# Saturation of repeated dislocation-masking interlayers

**Student:** A porous TiN mask stops most of the threading dislocations that reach it. If I deposit one, grow GaN over it by hydride vapour epitaxy, and repeat, why should the density not fall by the same factor each time, without end?

**Lecturer:** Because each cycle also contains a coalescence step, and coalescence can create threads. Let me fix a model in which both processes appear.

- **Counting plane.** $\rho_n$ is the expected number of threads per unit wafer area in the closed GaN film above mask $n$. The template has density $\rho_0$.
- **Transmission.** Each thread that reaches a mask passes it with probability $t$, where $0<t<1$. This probability is the same for old and new threads and for every mask.
- **Creation.** When the GaN from neighbouring pores merges above a mask, an expected number $g>0$ of new threads per unit area appears. This number does not depend on $\rho_n$.
- **Between masks.** From one counting plane to the next mask, no thread is lost or added.

## One cycle

**Student:** Why may $t$ be independent of the density? Could a crowded template not push a larger share of its threads through the pores?

**Lecturer:** Take straight threads normal to the mask. A thread passes if it meets a pore and is blocked if it meets solid TiN. Let the pore pattern be placed at random, with all lateral positions equally likely, and afresh for each mask. A given thread then meets a pore with probability equal to the open area fraction $p$, so $t=p$.

Now let $N$ threads arrive within an area $A$. The expected number that pass is a sum of $N$ equal probabilities, $tN$. Expectations add even if the fates of neighbouring threads are correlated, so crowding does not change the factor. Coalescence adds $gA$ on average. Taking the expectation over $N$ as well and dividing by $A$ gives

$$\rho_{n+1}=t\,\rho_n+g .$$

**Student:** And the new threads escape the mask that lies beneath them?

**Lecturer:** They start above it, so $g$ is not multiplied by $t$ in that cycle. The next mask is the first one they meet, and there they are treated like all the others.

## All cycles

**Student:** Then let me follow the threads by origin. After $n$ masks, a template thread has had to pass $n$ times.

**Lecturer:** So the template contributes $t^n\rho_0$. Threads created above mask $k$ have had to pass the $n-k$ later masks, and they contribute $g\,t^{\,n-k}$. Adding all origins,

$$\rho_n=t^n\rho_0+g\sum_{k=1}^{n}t^{\,n-k}
=t^n\rho_0+g\,(1+t+\dots+t^{\,n-1}).$$

Call the bracket $S_n$. Multiplication by $t$ shifts each term up by one power, so in the difference $S_n-tS_n$ all terms cancel except the first of $S_n$ and the last of $tS_n$:

$$(1-t)S_n=1-t^n .$$

Since $t\neq1$, we may divide:

$$\boxed{\;\rho_n=t^n\rho_0+g\,\frac{1-t^n}{1-t}\;}$$

For $n=0$ this returns $\rho_0$, and for $n=1$ it returns $t\rho_0+g$, as it must.

**Student:** Where is the floor?

**Lecturer:** Define

$$\rho_*=\frac{g}{1-t}$$

and collect the powers of $t$ in the boxed result:

$$\rho_n-\rho_*=t^n(\rho_0-\rho_*).$$

Because $0<t<1$, the factor $t^n$ is positive and tends to zero. The distance from $\rho_*$ therefore shrinks by the factor $t$ per mask, and its sign never changes. There are three cases:

- If $\rho_0>\rho_*$, the density falls at every step and stays above $\rho_*$ for every finite $n$.
- If $\rho_0=\rho_*$, the masks leave the density unchanged.
- If $\rho_0<\rho_*$, the density rises towards $\rho_*$.

**Student:** So a mask can make a good template worse?

**Lecturer:** Yes, in the third case. The number $\rho_*$ is the limit for every starting density, but it is a floor for templates that start at or above it. A balance shows why. A mask removes $(1-t)\rho_n$ threads per area and its coalescence adds $g$. The net reduction is

$$\rho_n-\rho_{n+1}=(1-t)\rho_n-g=(1-t)(\rho_n-\rho_*).$$

It is positive above $\rho_*$, zero at $\rho_*$ and negative below.

## Attempts to get below the floor

**Student:** Suppose I look just above a mask, before the film has closed. Only the transmitted threads are there. Is their density not below the floor?

**Lecturer:** It can be. In the steady state, the transmitted density is $t\rho_*$, which is smaller than $\rho_*$. Coalescence then adds $g=(1-t)\rho_*$ and restores $\rho_*$. The floor refers to the counting plane, in the closed film.

The same split tells you what the remaining threads are. After $n\ge1$ masks, the share created in the latest coalescence is $g/\rho_n$, and it tends to $1-t$. The stronger the blocking, the larger the part of the final density that comes from the last cycle.

**Student:** What if I alternate two different masks, one with small $t$ and one with small $g$?

**Lecturer:** Let mask $i$ have its own $t_i$ and $g_i$, and write $F_i=g_i/(1-t_i)$. Its action is

$$\rho_i=t_i\rho_{i-1}+g_i=t_i\,\rho_{i-1}+(1-t_i)F_i .$$

This is a weighted mean of the incoming density and $F_i$, with positive weights that add to one. Let $F_{\min}$ be the smallest of the $F_i$ in the stack. If $\rho_{i-1}\ge F_{\min}$, both members of the mean are at least $F_{\min}$, and hence $\rho_i\ge F_{\min}$. By induction, no order of the masks takes a template from above $F_{\min}$ to below it.

**Student:** These are expectations. Could I not find a small area with fewer threads than the floor predicts?

**Lecturer:** You could, and with three further premises we can find the probability. Let the template count in a fixed area $A$ be Poisson distributed, let threads pass a mask independently of one another, and let the created count be Poisson distributed and independent of the arriving threads.

Use the generating function $G(z)=\langle z^N\rangle$, which for a Poisson count of mean $m$ is $e^{m(z-1)}$. A thread that passes contributes a factor $z$, and a blocked one contributes 1, so transmission replaces $z$ by $1-t+tz$:

$$e^{m(1-t+tz-1)}=e^{tm(z-1)} .$$

The independent created count multiplies this by $e^{gA(z-1)}$. The result is $e^{(tm+gA)(z-1)}$, again a Poisson generating function. By induction, the count after $n$ masks is Poisson distributed with mean $A\rho_n$. The probability that the area holds no thread is the value at $z=0$:

$$P_0=e^{-A\rho_n}.$$

For a template above the floor, $\rho_n>\rho_*$, and therefore $P_0<e^{-A\rho_*}$. Lucky areas exist, but repeated masking cannot raise their probability to this bound.

## When to stop

**Student:** If the floor is never reached, how many masks are worth growing?

**Lecturer:** Choose a tolerated relative excess $\delta>0$ and ask for $\rho_n\le(1+\delta)\rho_*$. Let the template violate this condition, so that $\rho_0-\rho_*>\delta\rho_*$. The exact distance law turns the requirement into

$$t^n(\rho_0-\rho_*)\le\delta\rho_* .$$

Divide by $\rho_0-\rho_*$, which is positive, and take logarithms. Division by $\ln t$, which is negative, reverses the inequality:

$$n\ge\frac{\ln\!\left[\dfrac{\rho_0-\rho_*}{\delta\rho_*}\right]}{\ln(1/t)} .$$

The template density enters through a logarithm. A larger $\rho_0$ raises this lower bound on $n$, but the density tends to the same $\rho_*$.

## What sets the floor

**Student:** Then I should change the mask itself. Would finer pores help?

**Lecturer:** We need a model for $g$ to answer that. Let the mask have $N_p$ pores per unit area, each with mean open area $a$, and let coalescence create $q$ new threads per pore on average. Then

$$t=N_pa,\qquad g=qN_p,\qquad \rho_*=\frac{qN_p}{1-N_pa},$$

with $N_pa<1$. Dividing the steady balance $(1-t)\rho_*=g$ by $N_p$ gives

$$\rho_*\left(\frac{1}{N_p}-a\right)=q .$$

The bracket is the solid mask area per pore. At the floor, the threads blocked on that area equal the threads created per pore.

Now make the pores finer at a fixed open fraction $p$ and fixed $q$. Since $N_p=p/a$,

$$\rho_*=\frac{q}{a}\,\frac{p}{1-p}.$$

Halving the pore diameter at fixed pore shape divides $a$ by 4 and multiplies the floor by 4. The transmission is unchanged, but there are four times as many pores, each with its $q$ new threads.

**Student:** And if I keep the pore size and use fewer pores?

**Lecturer:** At fixed $a$ and $q$, a smaller $N_p$ reduces the numerator of $qN_p/(1-N_pa)$ and increases its denominator. Both changes lower the floor. The premise to watch is that the film still closes with the same $q$.

## A stack of porous TiN masks in GaN

**Student:** Put numbers in. My GaN template has 10⁹ threads per cm².

**Lecturer:** Take a model TiN mask with circular pores of assumed diameter 100 nm, an assumed pore density of 2.5 × 10⁹ per cm², and an assumed yield of $q=$ 0.01 new threads per pore. Every mask and every regrowth by hydride vapour epitaxy has these same parameters.

The open area of a pore is $a=\pi d^2/4$, with $d$ the diameter. This gives

- $t=N_pa=$ 0.196,
- $g=qN_p=$ 2.50 × 10⁷ cm⁻²,
- $\rho_*=g/(1-t)=$ 3.11 × 10⁷ cm⁻².

The template lies above the floor, so masking helps. The boxed formula gives:

| Masks $n$ | $\rho_n$ (cm⁻²) | Relative excess $\rho_n/\rho_*-1$ |
|---:|---:|---:|
| 0 | 10⁹ | 31.1 |
| 1 | 2.21 × 10⁸ | 6.12 |
| 2 | 6.85 × 10⁷ | 1.20 |
| 3 | 3.84 × 10⁷ | 0.236 |
| 4 | 3.25 × 10⁷ | 0.0463 |

**Student:** Where would you stop if I accept a relative excess of $\delta=$ 0.1?

**Lecturer:** The stopping formula gives $n\ge$ 3.53, so the smallest whole number is 4. The table agrees: the excess is still above your tolerance after mask 3 and below it after mask 4.

**Student:** My original estimate was $t^4\rho_0$.

**Lecturer:** That is 1.49 × 10⁶ cm⁻², which counts the surviving template threads and leaves out all those created on the way. It lies below the floor, whereas the full density after four masks is 3.25 × 10⁷ cm⁻². Of these threads, a fraction 0.768 was created in the last coalescence.

Leaving out the created threads reduces the full density $\rho_n$ to your estimate $t^n\rho_0$, and both are plotted here against $n$ for $\rho_0=$ 10⁹ cm⁻², $t=$ 0.196 and $g=$ 2.50 × 10⁷ cm⁻², with the lines between whole numbers of masks only guiding the eye. The two stay close at the first mask, but then the full density levels off towards the floor, while the estimate keeps falling by the same factor per mask and passes below it.

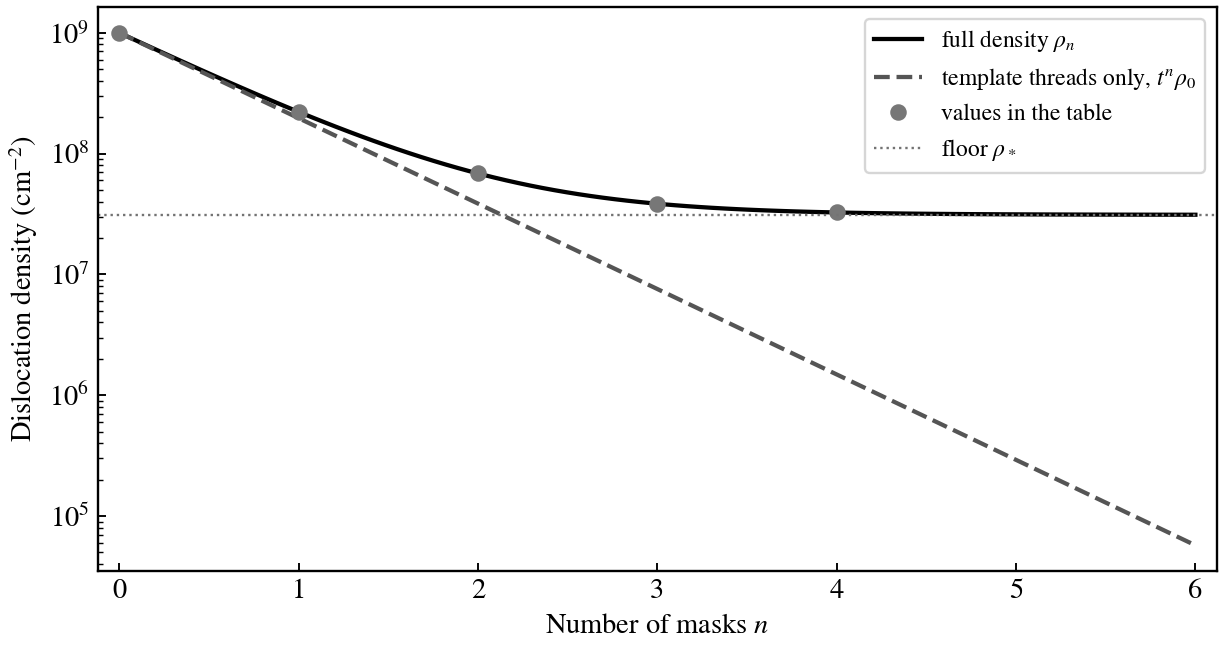

**Student:** And the chance of a thread-free square with a side of 1000 nm?

**Lecturer:** Under the Poisson premises, it is 0.722 after four masks. More masks of the same kind can bring it closer to 0.733, but not up to that value. To go beyond it, this model requires a mask with a lower $g/(1-t)$.